\section*{Phonon focusing factor and fold caustics, worked out for the cube plane of CaF$_2$}

\subsection*{1. Premises and conventions}

I take a homogeneous, lossless, linear elastic crystal of density $\rho$. For branch $j$ the frequency $\omega_j(\mathbf k)$ is homogeneous of degree one in the wave vector $\mathbf k$, so there is no dispersion. The source is a point. It emits the power $P_j$ into branch $j$, spread uniformly over the directions $\mathbf n=\mathbf k/|\mathbf k|$, that is $P_j/4\pi$ per steradian of $\mathbf n$. Energy travels in straight rays along the group velocity $\mathbf V=\nabla_{\mathbf k}\,\omega$, and I add powers, not amplitudes. I work at wave normals where the branch is not degenerate, so that its sheet is smooth there.

I write $v=\omega/|\mathbf k|$ for the phase speed, $\mathbf s=\mathbf k/\omega=\mathbf n/v$ for the slowness vector, $s=|\mathbf s|$ and $V=|\mathbf V|$. Curvatures of the slowness sheet are positive where it is convex as seen from outside.

\subsection*{2. The focusing factor}

By homogeneity the slowness sheet is the surface $\omega(\mathbf s)=1$. Its normal is $\nabla\omega=\mathbf V$, so the ray direction is the unit normal $\boldsymbol\nu=\mathbf V/V$. Euler's theorem for homogeneous functions gives $\mathbf V\cdot\mathbf k=\omega$, hence
\begin{equation}
\mathbf V\cdot\mathbf s=1,\qquad \mathbf n\cdot\boldsymbol\nu=\frac{1}{sV}>0 .
\end{equation}

Now I take a patch of the sheet with area $dS$. Seen from the origin it lies at distance $s$ and is tilted by the angle between $\mathbf n$ and $\boldsymbol\nu$, so it fills the solid angle
\begin{equation}
d\Omega_k=\frac{\mathbf n\cdot\boldsymbol\nu}{s^2}\,dS=\frac{dS}{s^3V}.
\end{equation}
The normals on the same patch fill the solid angle given by the Gauss map,
\begin{equation}
d\Omega_V=|K|\,dS ,
\end{equation}
where $K$ is the Gaussian curvature. Where $K\neq0$ this map is locally one-to-one, and division gives
\begin{equation}
A=\frac{d\Omega_k}{d\Omega_V}=\frac{1}{s^3V|K|}.
\end{equation}

One ray direction may belong to several wave normals, which I number by $i$. The power per steradian of ray direction is then
\begin{equation}
\frac{dP}{d\Omega_V}=\sum_j\frac{P_j}{4\pi}\sum_i A_{ji}.
\end{equation}
So the sum runs over all branches and, within each branch, over all points of the sheet that share the normal $\boldsymbol\nu$. For a spherical sheet $K=1/s^2$ and $V=1/s$, which gives $A=1$.

\subsection*{3. Why a line $K=0$ gives an inverse square root}

Let $Q_0$ be a point of the sheet where one principal curvature vanishes and the other, $\kappa_2$, does not. I put the origin of local coordinates at $Q_0$, with $x$ along the principal direction of zero curvature, $y$ along the other one, and the third axis along the outward normal. The sheet is then the graph
\begin{equation}
h=-\left(\frac{\kappa_2}{2}y^2+\frac a6x^3+\frac b2x^2y+\frac c2xy^2+\frac d6y^3\right)+O(4),
\end{equation}
where $O(4)$ stands for terms of fourth order. I assume $a\neq0$; this is the fold condition. The coefficient $a$ is the rate at which the vanishing curvature changes per unit arc length along $x$.

The normal is parallel to $(-h_x,-h_y,1)$, so $X=-h_x$ and $Y=-h_y$ serve as coordinates for the ray direction:
\begin{align}
X&=\frac a2x^2+bxy+\frac c2y^2+O(3),\\
Y&=\kappa_2y+\frac b2x^2+cxy+\frac d2y^2+O(3).
\end{align}
The Gaussian curvature is
\begin{equation}
K=\frac{h_{xx}h_{yy}-h_{xy}^2}{(1+h_x^2+h_y^2)^2}=\kappa_2(ax+by)+O(2).
\end{equation}
The line $K=0$ therefore runs as $x=-by/a+O(y^2)$. On it $X=O(y^2)$ while $Y=\kappa_2y+O(y^2)$, so its image, the caustic, is tangent to the $Y$ axis. Moving along $Y=0$ means leaving the caustic at a right angle.

On $Y=0$ the condition $\kappa_2\neq0$ lets me solve for $y=-bx^2/(2\kappa_2)+O(x^3)$. Then
\begin{equation}
X=\frac a2x^2+O(x^3),\qquad K=\kappa_2ax+O(x^2).
\end{equation}
For $aX<0$ there is no solution near $Q_0$. For $aX>0$ there are two, $x\simeq\pm\sqrt{2X/a}$, and both have $|K|\simeq|\kappa_2|\sqrt{2|a||X|}$. Since $|X|$ is the tangent of the angular distance $\delta$ from the caustic, $|X|\simeq\delta$. The two merging contributions are equal to leading order and add up to
\begin{equation}
A_1+A_2\simeq\frac{2}{s^3V|\kappa_2|\sqrt{2|a|\delta}}
=\frac{\sqrt2}{s^3V|\kappa_2|\sqrt{|a|}}\;\delta^{-1/2},
\end{equation}
with $\delta$ in radians and $s$, $V$ taken at $Q_0$. This is the fold caustic: an inverse square root on one side, and no contribution from this pair on the other.

\subsection*{4. A cubic crystal, wave normals in the cube plane}

With $B=C_{12}+C_{44}$ the Christoffel matrix of a cubic crystal is
\begin{equation}
\Gamma_{ii}=C_{11}q_i^2+C_{44}(q^2-q_i^2),\qquad \Gamma_{ij}=Bq_iq_j\quad(i\neq j),
\end{equation}
and its eigenvalues $\lambda(\mathbf q)$ obey $\rho\omega^2=\lambda(\mathbf k)$. I also set $D=C_{11}-C_{44}$. Then
\begin{equation}
D-B=C_{11}-C_{12}-2C_{44},
\end{equation}
which is positive when the Zener ratio $Z=2C_{44}/(C_{11}-C_{12})$ is below one and $C_{11}>C_{12}$. I assume this, together with $B>0$ and $C_{44}>0$.

For $\mathbf n=(\cos\theta,\sin\theta,0)$ the matrix splits into a $2\times2$ block and the single element $C_{44}$. The lower eigenvalue of the block is the quasi-transverse branch polarised in the plane:
\begin{equation}
\rho v^2=c(\theta)=\tfrac12\left[C_{11}+C_{44}-R\right],\quad
R=\sqrt{D^2\cos^22\theta+B^2\sin^22\theta}.
\end{equation}
For $0<\theta\le\pi/4$ I have $0<R<D$, hence $c>C_{44}$. The branch is then separate from both others.

\textbf{Curvature in the plane.} From $\omega=|\mathbf k|\,v(\theta)$ the group velocity has the radial component $v$ and the tangential component $v'$; the component normal to the plane vanishes by mirror symmetry. So
\begin{equation}
V^2=v^2+v'^2,\qquad \psi=\theta+\arctan\frac{v'}{v},
\end{equation}
where $\psi$ is the angle of the ray from $[100]$. Differentiation gives
\begin{equation}
\psi'=\frac{v\,(v+v'')}{v^2+v'^2}.
\end{equation}
The arc length of the curve $s=1/v$ is $dl=\sqrt{s^2+s'^2}\,d\theta=s^2V\,d\theta$, so the in-plane curvature is $\kappa_\parallel=d\psi/dl=\psi'/(s^2V)$. It vanishes where $v+v''=0$.

\textbf{Curvature across the plane.} Let $\mathbf e$ be the polarisation. A small $q_z$ adds $C_{44}q_z^2$ to the diagonal element of this branch and couples it to the $z$-polarised wave by $Bq_z(\mathbf e\cdot\mathbf q)$. Second-order perturbation theory gives
\begin{equation}
\lambda=\lambda_0+Mq_z^2+O(q_z^4),\qquad M=C_{44}+\frac{B^2(\mathbf e\cdot\mathbf n)^2}{c-C_{44}}.
\end{equation}
To find $(\mathbf e\cdot\mathbf n)^2$ I expand $\mathbf n$ in the two in-plane eigenvectors. Their eigenvalues are $c$ and $c+R$, so $\mathbf n\cdot\Gamma\mathbf n=c+R-R(\mathbf e\cdot\mathbf n)^2$. Direct multiplication gives $\mathbf n\cdot\Gamma\mathbf n=C_{11}-\tfrac12(D-B)\sin^22\theta$. Hence
\begin{equation}
(\mathbf e\cdot\mathbf n)^2=\frac{R-D+(D-B)\sin^22\theta}{2R}.
\end{equation}
On the sheet $\mathbf V=\nabla\lambda(\mathbf s)/(2\rho)$, so $V_z=Ms_z/\rho$ to first order, and the curvature across the plane is $\kappa_z=M/(\rho V)$. By mirror symmetry $\kappa_\parallel$ and $\kappa_z$ are the principal curvatures. With $m=s\kappa_z$ the focusing factor becomes
\begin{equation}
A=\frac{1}{s^3V|\kappa_\parallel\kappa_z|}=\frac{1}{m|\psi'|},\qquad m=\frac{M}{\rho vV}.
\end{equation}

\textbf{Existence of the caustic.} I expand $c$ about the two symmetry directions, where $v'=0$ and $v''/v=c''/(2c)$:
\begin{align}
\left.1+\frac{v''}{v}\right|_{\theta=0}&=1+\frac{D^2-B^2}{D\,C_{44}},\\
\left.1+\frac{v''}{v}\right|_{\theta=\pi/4}&=1-\frac{2(D^2-B^2)}{B\,(C_{11}-C_{12})}.
\end{align}
The first is positive because $D>B$. If the second is negative, continuity forces a zero $\theta_c$ of $v+v''$ between the two directions, and $K=0$ there.

\textbf{Strength of the caustic.} At $\theta_c$, where $\psi'=0$,
\begin{equation}
\psi''_c=\frac{v\,(v'''+v')}{v^2+v'^2},\qquad a=\frac{d\kappa_\parallel}{dl}=\frac{\psi''_c}{(s^2V)^2}.
\end{equation}
I insert $a$ and $\kappa_2=\kappa_z=m/s$ in the fold result. The factors $s$ and $V$ cancel:
\begin{equation}
A_1+A_2\simeq G\,\delta^{-1/2},\qquad G=\frac{\sqrt2}{m_c\sqrt{|\psi''_c|}} .
\end{equation}
If all stiffnesses are multiplied by one factor, or $\rho$ is changed, then $v$, $v'$ and $V$ scale together and $\psi$ and $m$ stay the same. So $G$ needs stiffness ratios and no density.

\subsection*{5. Numbers for CaF$_2$}

I use the compiled stiffnesses listed by Råsander (2015), temperature not stated: $C_{11}=164$ GPa, $C_{12}=44$ GPa, $C_{44}=34$ GPa. They give $Z=0.567$, $B=78.0$ GPa and $D=130$ GPa.

The quantity $1+v''/v$ is $3.45$ along $[100]$ and $-1.31$ along $[110]$. The sign changes, so the cube plane holds a caustic point of the quasi-transverse sheet. Solving $v+v''=0$ numerically, I find
\begin{equation}
\theta_c=31.3^\circ,\qquad \psi_c=55.7^\circ .
\end{equation}
There $m_c=0.656$ and $\psi''_c=-6.60$ per radian. The latter is not zero, so the fold condition holds; it is negative, so the pair of rays lies at $\psi<\psi_c$. The strength is $G=0.839$ in units of $\mathrm{rad}^{1/2}$.

The wave-normal angle $\theta$ runs from $[100]$ to $[110]$ in the figure, which shows the ray angle $\psi$ of the quasi-transverse branch at fixed $C_{11}=164$ GPa, $C_{12}=44$ GPa and $C_{44}=34$ GPa, with the isotropic case $\psi=\theta$ for comparison. The ray angle rises to its maximum $\psi_c=55.7^\circ$ at $\theta_c=31.3^\circ$ and then turns back. A ray direction just below $\psi_c$ therefore belongs to two wave normals, one on each side of $\theta_c$, which merge at the caustic.

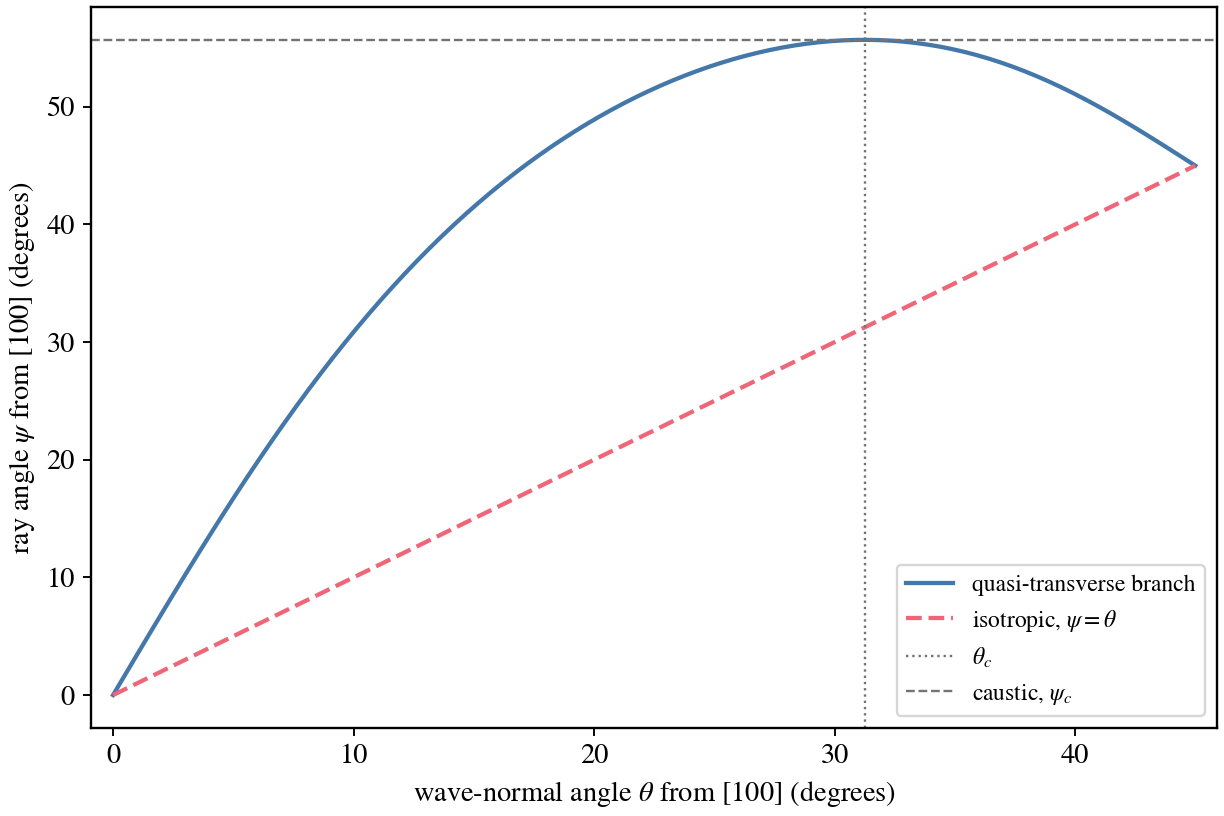

At a distance $\delta=0.5^\circ$ inside the caustic the fold law gives
\begin{equation}
A_1+A_2\simeq 8.98 .
\end{equation}
As a check I solve $\psi(\theta)=\psi_c-\delta$ for the two wave normals, $\theta_1=28.3^\circ$ and $\theta_2=34.2^\circ$, and add $1/(m|\psi'|)$ at each. The sum is $8.95$. This pair alone thus multiplies the branch's isotropic power per steradian, $P_j/4\pi$, by that sum.